**1. What is assumed.** A model in $d$ dimensions has a fixed point, invariant under translations, rotations and changes of scale, with reduced Hamiltonian $H^*$ (energy divided by $k_BT$). Averages at the fixed point are written $\langle\cdots\rangle_*$. The perturbed Hamiltonian is

$$H=H^*+V,\qquad V=\int d^dr\,v(\mathbf r),\qquad v(\mathbf r)=\sum_i \tilde g_i\,a^{x_i-d}\phi_i(\mathbf r),$$

where $a$ is the short-distance cutoff and the statistical weight is $e^{-H}$. Four premises are used.

(i) The $\phi_i$ are the scalar scaling operators other than the identity and total derivatives. They have zero mean and are normalised by $\langle\phi_i(\mathbf r)\phi_j(0)\rangle_*=\delta_{ij}\,r^{-2x_i}$. Thus $\phi_i$ has the dimension of length to the power $-x_i$, and the factor $a^{x_i-d}$ makes $\tilde g_i$ dimensionless.

(ii) Inside correlation functions whose other points are far away, two operators obey the operator product expansion

$$\phi_i(\mathbf R+\tfrac12\mathbf r)\,\phi_j(\mathbf R-\tfrac12\mathbf r)=\sum_k c_{kij}\,r^{x_k-x_i-x_j}\,\phi_k(\mathbf R)+\cdots .$$

The dots stand for the identity, for total derivatives, and for traceless tensor operators contracted with $\mathbf r$. The first index of $c_{kij}$ names the operator produced. Exchanging the two factors amounts to $\mathbf r\to-\mathbf r$, so $c_{kij}=c_{kji}$.

(iii) The cutoff is a hard core: in the expansion in powers of $V$, no two insertions come closer than $a$. The volume is large compared with $a^d$, and boundary terms are dropped.

(iv) The couplings are small. Clusters of three or more insertions within a distance of order $a$ add terms of third and higher order to the flow. The coefficients of the flow stay bounded in the limit taken in comment 6, and the sums over operators converge.

The renormalisation equations state how the couplings must change, when $a$ grows to $ae^{l}$, for the partition function to stay the same up to a factor that shifts the free energy by a constant.

**2. Where the linear term comes from.** Relative to its fixed-point value $Z^*$, the partition function is

$$\frac{Z}{Z^*}=\langle e^{-V}\rangle_{*,a}=\sum_{N=0}^{\infty}\frac{(-1)^N}{N!}\int_{|\mathbf r_p-\mathbf r_q|>a}d^dr_1\cdots d^dr_N\,\langle v(\mathbf r_1)\cdots v(\mathbf r_N)\rangle_* .$$

The cutoff appears in two places: in the powers $a^{x_i-d}$ and in the limits of integration. Put $a'=a(1+\delta l)$. To first order in $\delta l$ the two effects add, so each can be found separately.

For the powers, write

$$\tilde g_i\,a^{x_i-d}=\tilde g_i\,(1+\delta l)^{d-x_i}\,a'^{\,x_i-d}.$$

The same $V$ is therefore described with the new cutoff if $\tilde g_i$ increases by $y_i\tilde g_i\,\delta l$, where

$$y_i=d-x_i .$$

With this direction of $l$, a coupling with $y_i>0$ grows and is called relevant; one with $y_i<0$ shrinks and is called irrelevant.

**3. Why a single pair accounts for every order.** The integration region with core $a$ consists of the region with core $a'$, together with the configurations in which some pair has a separation in the shell $a<r<a'$. Configurations with two pairs in shells have a measure of order $\delta l^2$ and do not contribute to the derivative with respect to $l$. For the pair in the shell, use the midpoint $\mathbf R$ and the separation $\mathbf r$, a change of variables with unit Jacobian, and define

$$W=\int d^dR\int_{a<r<a'}d^dr\;v(\mathbf R+\tfrac12\mathbf r)\,v(\mathbf R-\tfrac12\mathbf r).$$

In the term of order $N$ the pair can be chosen in $N(N-1)/2$ equivalent ways. The shell contribution to that term is

$$\frac{(-1)^N}{N!}\,\frac{N(N-1)}{2}\,\langle W\,V^{N-2}\rangle_*=\frac12\,\frac{\langle W\,(-V)^{N-2}\rangle_*}{(N-2)!}.$$

The sum over $N\ge2$ rebuilds the exponential. Since $W$ is of order $\delta l$,

$$\langle e^{-V}\rangle_{*,a}=\langle(1+\tfrac12W)\,e^{-V}\rangle_{*,a'}=\langle e^{-(V-W/2)}\rangle_{*,a'} .$$

Enlarging the core thus replaces $V$ by $V-W/2$. The factor one half counts unordered pairs. The minus sign arises because a pair enters the weight with $(-1)^2$, whereas a single insertion enters with $-1$.

This step treats the pair as one insertion at $\mathbf R$ with a core of its own. Corrections from a third insertion within a distance of order $a$ carry three couplings and belong to the remainder in premise (iv).

**4. Which terms of the expansion survive the shell integral.** Insert premise (ii) into $W$. A traceless tensor contracted with $\mathbf r$ has zero average over the directions of $\mathbf r$. A total derivative integrates over $\mathbf R$ to a boundary term. The identity gives a number proportional to the volume, which is the constant shift of the free energy. The scalars $\phi_k$ remain.

With $S_d=2\pi^{d/2}/\Gamma(d/2)$ the area of the unit sphere in $d$ dimensions, their shell integral is

$$\int_{a<r<a'}d^dr\;r^{x_k-x_i-x_j}=S_d\,a^{d+x_k-x_i-x_j}\,\delta l$$

to first order in $\delta l$. The two factors of $v$ supply $a^{x_i+x_j-2d}$. The dimensions $x_i$ and $x_j$ cancel from the product, leaving

$$W=S_d\,\delta l\sum_{k}\Big(\sum_{i,j}c_{kij}\,\tilde g_i\tilde g_j\Big)\,a^{x_k-d}\int d^dR\;\phi_k(\mathbf R).$$

This has the form of $V$, with the correct power of $a$ for each operator, so it can be absorbed into the couplings. Adding the result of comment 2 gives

$$\frac{d\tilde g_k}{dl}=y_k\tilde g_k-\frac{S_d}{2}\sum_{i,j}c_{kij}\,\tilde g_i\tilde g_j+O(\tilde g^3).$$

**5. What absorbing $S_d/2$ means.** Define $g_i=\tfrac12S_d\,\tilde g_i$ and multiply the last equation by $S_d/2$. The linear term keeps its form, and the quadratic term receives one factor $S_d/2$ for each of its couplings:

$$\boxed{\frac{dg_k}{dl}=(d-x_k)\,g_k-\sum_{i,j}c_{kij}\,g_ig_j+O(g^3)}\tag{1}$$

The sum runs over ordered pairs. A product of two different couplings therefore appears twice, as $2c_{kij}g_ig_j$, and a square appears once.

**6. Why one coupling locates the new fixed point.** Let $\phi_1$ be weakly relevant, and abbreviate $g=g_1$, $y=y_1$, $c=c_{111}$. The added premise is that $y>0$ is a small parameter, and that $c$ and all the other $y_k$ stay away from zero as $y\to0$.

The other couplings cannot simply be set to zero, because $g^2$ drives those with $c_{k11}\ne0$. Look instead for a fixed point at which $g$ is of order $y$ and the others are of order $y^2$. For $k\ne1$, equation (1) becomes

$$0=y_kg_k^*-c_{k11}\,g^{*2}+O(y^3),\qquad g_k^*=\frac{c_{k11}}{y_k}\,g^{*2}+O(y^3),$$

which has the supposed order because $y_k$ stays away from zero. These couplings act back on $g$ through the terms $2c_{11k}\,g^*g_k^*$, which are of order $y^3$, like the cubic remainder. The equation for $g$ is then $0=yg^*-cg^{*2}+O(y^3)$, and its nonzero root is

$$\boxed{g^*=\frac{y}{c}+O(y^2)}\tag{2}$$

Small $y$ thus places the new fixed point inside the region of small couplings required by premise (iv).

At this order the flow between the two fixed points obeys $dg/dl=yg-cg^2$. The substitution $w=1/g$ makes it linear, $dw/dl=c-yw$, with solution $w=c/y+[w(0)-c/y]\,e^{-yl}$. Hence

$$g(l)=\frac{g^*}{1+\left[g^*/g(0)-1\right]e^{-yl}} .$$

A small initial coupling with the sign of $g^*$ grows as $e^{yl}$, and its distance from $g^*$ finally decays as $e^{-yl}$.

**7. Where the factor 2 comes from, and why mixing drops out.** The eigenvalues at the new fixed point are those of the matrix $M_{kj}=\partial(dg_k/dl)/\partial g_j$ evaluated there. The derivative acts on either coupling in the quadratic term, and the symmetry of $c_{kij}$ makes the two contributions equal:

$$M_{kj}=y_k\delta_{kj}-2\sum_i c_{kji}\,g_i^*+O(y^2)=y_k\delta_{kj}-2c_{kj1}\,g^*+O(y^2).$$

This matrix has off-diagonal elements of order $y$. Suppose that $y_k$ stays separated from every other $y_j$ as $y\to0$. Perturbation theory for a simple eigenvalue then brings in the off-diagonal elements through the terms $M_{kj}M_{jk}/(y_k-y_j)$, which are of order $y^2$. To first order the eigenvalue is the diagonal element:

$$\boxed{y_k'=y_k-2c_{kk1}\,g^*+O(y^2)=y_k-\frac{2c_{kk1}}{c}\,y+O(y^2)}\tag{3}$$

The premise of comment 6 supplies the separation for $k=1$. There $c_{kk1}=c$, so

$$y_1'=y-2y=-y+O(y^2).$$

The perturbation that is weakly relevant at the old fixed point is weakly irrelevant at the new one. If several operators share one value of $y_k$, their first-order shifts are the eigenvalues of the block $-2c_{kj1}g^*$ within that set.

**8. Which coefficients depend on conventions.** Rescale the operators, $\phi_i\to\lambda_i\phi_i$. Keeping $V$ fixed requires $g_i\to g_i/\lambda_i$, and the expansion in premise (ii) gives $c_{kij}\to c_{kij}\lambda_i\lambda_j/\lambda_k$. Equation (1) keeps its form. Both $c_{kk1}$ and $c$ are multiplied by $\lambda_1$, so $g^*$ changes while the ratio in (3) does not.

Next redefine the couplings nonlinearly, $\hat g_k=g_k+\sum_{i,j}b_{kij}g_ig_j$, with bounded $b_{kij}=b_{kji}$. Differentiating the added term gives $\sum_{i,j}(y_i+y_j)b_{kij}g_ig_j$ at second order, and rewriting $y_kg_k$ in terms of $\hat g_k$ gives $-y_k\sum_{i,j}b_{kij}g_ig_j$. The new couplings therefore obey (1) with

$$\hat c_{kij}=c_{kij}-(y_i+y_j-y_k)\,b_{kij}.$$

For $k\ne1$, the coefficient $c_{k11}$ can be removed by choosing $b_{k11}=c_{k11}/(2y-y_k)$. For $c$ and $c_{kk1}$ the bracket equals $y$, so they change by terms of order $y$, and the first-order expression in (3) changes by terms of order $y^2$, within its remainder. The first-order shifts are independent of both conventions.

**9. Which operator is weak in the $O(n)$ magnet.** Take an $n$-component field $\mathbf s(\mathbf r)$ in $d=4-\epsilon$ dimensions, with $\epsilon$ small and positive and the formulas continued analytically in $d$. The starting point is the Gaussian fixed point,

$$H^*=\frac{1}{2(d-2)S_d}\int d^dr\,(\nabla\mathbf s)^2,\qquad\langle s_\alpha(\mathbf r)s_\beta(0)\rangle_*=\frac{\delta_{\alpha\beta}}{r^{d-2}} .$$

The prefactor is chosen to cancel that of the Green function of $-\nabla^2$, which is $r^{2-d}/[(d-2)S_d]$. The perturbations are taken to be $O(n)$ invariant. They are normal-ordered products, written between colons, in which contractions within the same product are omitted.

A scalar with $2p$ fields and $2q$ derivatives has $x=p(d-2)+2q$, so its eigenvalue at $\epsilon=0$ is $4-2p-2q$. With $\rho=\mathbf s\cdot\mathbf s$, the two operators of lowest dimension without derivatives are

$$E={:}\rho{:}\quad(y_E=2),\qquad U={:}\rho^2{:}\quad(y_U=4-d=\epsilon).$$

The operator ${:}(\nabla\mathbf s)^2{:}$ has eigenvalue zero and needs a separate argument. Since $\nabla^2r^{2-d}=0$ for $r>0$, the field obeys $\nabla^2\mathbf s=0$ in correlation functions at separated points, and the hard core keeps the points separated. Hence ${:}(\nabla\mathbf s)^2{:}=\tfrac12\nabla^2E$, a total derivative, which drops out as in comment 4.

All remaining operators have $p+q\ge3$ and eigenvalues of $-2$ or less at $\epsilon=0$. Thus $U$ is the single weakly relevant operator, with $y=\epsilon$, and the eigenvalue of $E$ is separated from all others, as comment 7 requires.

**10. Where $n+2$ and $n+8$ come from.** By Wick's theorem, the part of the product of two normal-ordered polynomials $A$ and $B$ that has $m$ contractions is

$$\frac{r^{-m(d-2)}}{m!}\;{:}\,(\partial_{\alpha_1}\cdots\partial_{\alpha_m}A)\,(\partial_{\alpha_1}\cdots\partial_{\alpha_m}B)\,{:}\,,$$

where $\partial_\alpha=\partial/\partial s_\alpha$ and repeated indices are summed. The uncontracted fields may be placed at the midpoint, because the higher terms of their Taylor series are operators with gradients and do not alter the coefficients of $E$ and $U$. The derivatives needed are

$$\partial_\alpha\rho=2s_\alpha,\qquad\partial_\alpha\partial_\beta\rho=2\delta_{\alpha\beta},$$

$$\partial_\alpha\rho^2=4\rho s_\alpha,\qquad\partial_\alpha\partial_\beta\rho^2=4\rho\,\delta_{\alpha\beta}+8s_\alpha s_\beta,$$

$$\partial_\alpha\partial_\beta\partial_\gamma\rho^2=8(\delta_{\alpha\beta}s_\gamma+\delta_{\alpha\gamma}s_\beta+\delta_{\beta\gamma}s_\alpha),$$

$$\partial_\alpha\partial_\beta\partial_\gamma\partial_\mu\rho^2=8(\delta_{\alpha\beta}\delta_{\gamma\mu}+\delta_{\alpha\gamma}\delta_{\beta\mu}+\delta_{\beta\gamma}\delta_{\alpha\mu}).$$

Each trace $\delta_{\alpha\alpha}$ gives a factor $n$. The double contraction of $E$ with $U$ is

$$\tfrac12\,(2\delta_{\alpha\beta})(4\rho\,\delta_{\alpha\beta}+8s_\alpha s_\beta)=4(n+2)\,\rho ,$$

and that of $U$ with itself is

$$\tfrac12\,(4\rho\,\delta_{\alpha\beta}+8s_\alpha s_\beta)(4\rho\,\delta_{\alpha\beta}+8s_\alpha s_\beta)=\tfrac12(16n+64+64)\,\rho^2=8(n+8)\,\rho^2 .$$

For three and four contractions of $U$ with itself, each squared bracket has three diagonal terms and six cross terms. The results are $\tfrac{64}{6}(3n+6)\rho=32(n+2)\rho$ and $\tfrac{64}{24}(3n^2+6n)=8n(n+2)$. The single contractions are $4\rho$ for $E$ with $E$ and $8\rho^2$ for $E$ with $U$, and the double contraction of $E$ with itself is $2n$. Suppressing the powers of $r$, and the operators with gradients or more than four fields, we have

$$E\times E=2n+4E+U,$$

$$E\times U=4(n+2)\,E+8U,$$

$$U\times U=8n(n+2)+32(n+2)\,E+8(n+8)\,U.$$

**11. From the coefficients to the exponents.** The constant terms are the amplitudes of the two-point functions. The operators normalised as in premise (i) are therefore $\phi_1=U/\sqrt{8n(n+2)}$ and $\phi_2=E/\sqrt{2n}$, and the rescaling rule of comment 8 gives

$$c=\frac{8(n+8)}{\sqrt{8n(n+2)}},\qquad c_{221}=\frac{4(n+2)}{\sqrt{8n(n+2)}},\qquad\frac{2c_{221}}{c}=\frac{n+2}{n+8}.$$

Writing $y_t$ for the shifted eigenvalue of $E$, equation (3) yields

$$\boxed{y_t=2-\frac{n+2}{n+8}\,\epsilon+O(\epsilon^2),\qquad y_1'=-\epsilon+O(\epsilon^2)}\tag{4}$$

Let $\tau$ be the displacement from the new fixed point along the eigenvector belonging to $y_t$, taken to be proportional to $T-T_c$. With the irrelevant directions at their fixed-point values, the correlation length has the form $\xi=af(\tau)$. A change of cutoff leaves this physical length unchanged, so $f(\tau)=e^lf(\tau e^{y_tl})$. Choosing $l$ so that $|\tau|e^{y_tl}$ equals a fixed small number gives $\xi\propto|\tau|^{-\nu}$, with

$$\nu=\frac1{y_t}=\frac12+\frac{n+2}{4(n+8)}\,\epsilon+O(\epsilon^2).$$

**12. Numbers for a three-component magnet.** Take $n$ = 3 and $\epsilon$ = 0.1. The coefficients are $c$ = 8.033 and $c_{221}$ = 1.826. To first order, the fixed point lies at $g^*$ = 0.0124, the thermal eigenvalue is $y_t$ = 1.9545, and $\nu$ = 0.5114.

These values leave out the back-action and the mixing discussed in comments 6 and 7. To display both, let $t$ and $u$ be the couplings of $E$ and $U$, with $S_d/2$ absorbed, so that $u=g/\sqrt{8n(n+2)}$. Equation (1), truncated to these two couplings and to second order, reads

$$\frac{dt}{dl}=2t-4t^2-8(n+2)\,tu-32(n+2)\,u^2,$$

$$\frac{du}{dl}=\epsilon u-t^2-16\,tu-8(n+8)\,u^2 .$$

Comment 6 predicts $u^*=\epsilon/[8(n+8)]$ and $t^*=16(n+2)u^{*2}$ at leading order. The table compares these predictions and (4) with the numerical root of the two equations and the eigenvalues of their full $2\times2$ matrix $M$, for two values of $\epsilon$.

| Quantity | Leading formula, $\epsilon$ = 0.1 | Numerical, $\epsilon$ = 0.1 | Leading formula, $\epsilon$ = 0.01 | Numerical, $\epsilon$ = 0.01 |
|---|---|---|---|---|
| $u^*$ | 0.001136 | 0.001118 | 1.136 × 10⁻⁴ | 1.134 × 10⁻⁴ |
| $t^*$ | 1.033 × 10⁻⁴ | 1.022 × 10⁻⁴ | 1.033 × 10⁻⁶ | 1.032 × 10⁻⁶ |
| $y_t$ | 1.954545 | 1.957658 | 1.995455 | 1.995487 |
| $y_1'$ | -0.100000 | -0.101528 | -0.010000 | -0.010016 |

For $y_t$, the numerical value minus the first-order value, divided by $\epsilon^2$, is 0.311 at the larger $\epsilon$ and 0.322 at the smaller. For $y_1'$ the corresponding quotients are −0.153 and −0.164. In this truncated system, back-action and mixing together move each eigenvalue by less than $\epsilon^2/2$ at both values of $\epsilon$, in agreement with the order of the remainders in (4).

The step from the full matrix $M$ to its diagonal elements, which gave (4), is tested over a range of $\epsilon$ in the figure, where $y_t-2$ and $y_1'$ for $n$ = 3 are plotted from the first-order formulas and from the numerical solution of the truncated system. The numerical curves leave the Gaussian values at $\epsilon=0$ along the straight lines of (4), with slopes $-(n+2)/(n+8)$ and $-1$. As $\epsilon$ grows, back-action and mixing lift $y_t$ above its line and push $y_1'$ below its own; the cubic terms of the flow, omitted here, would also contribute at order $\epsilon^2$.

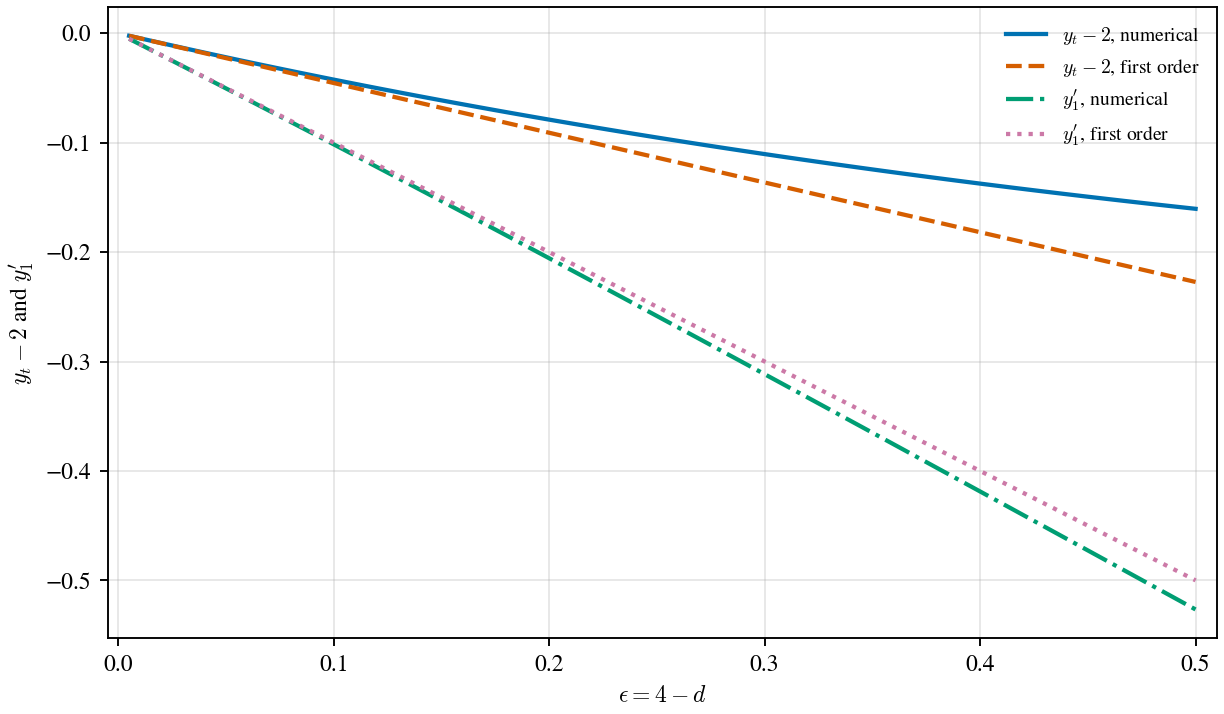

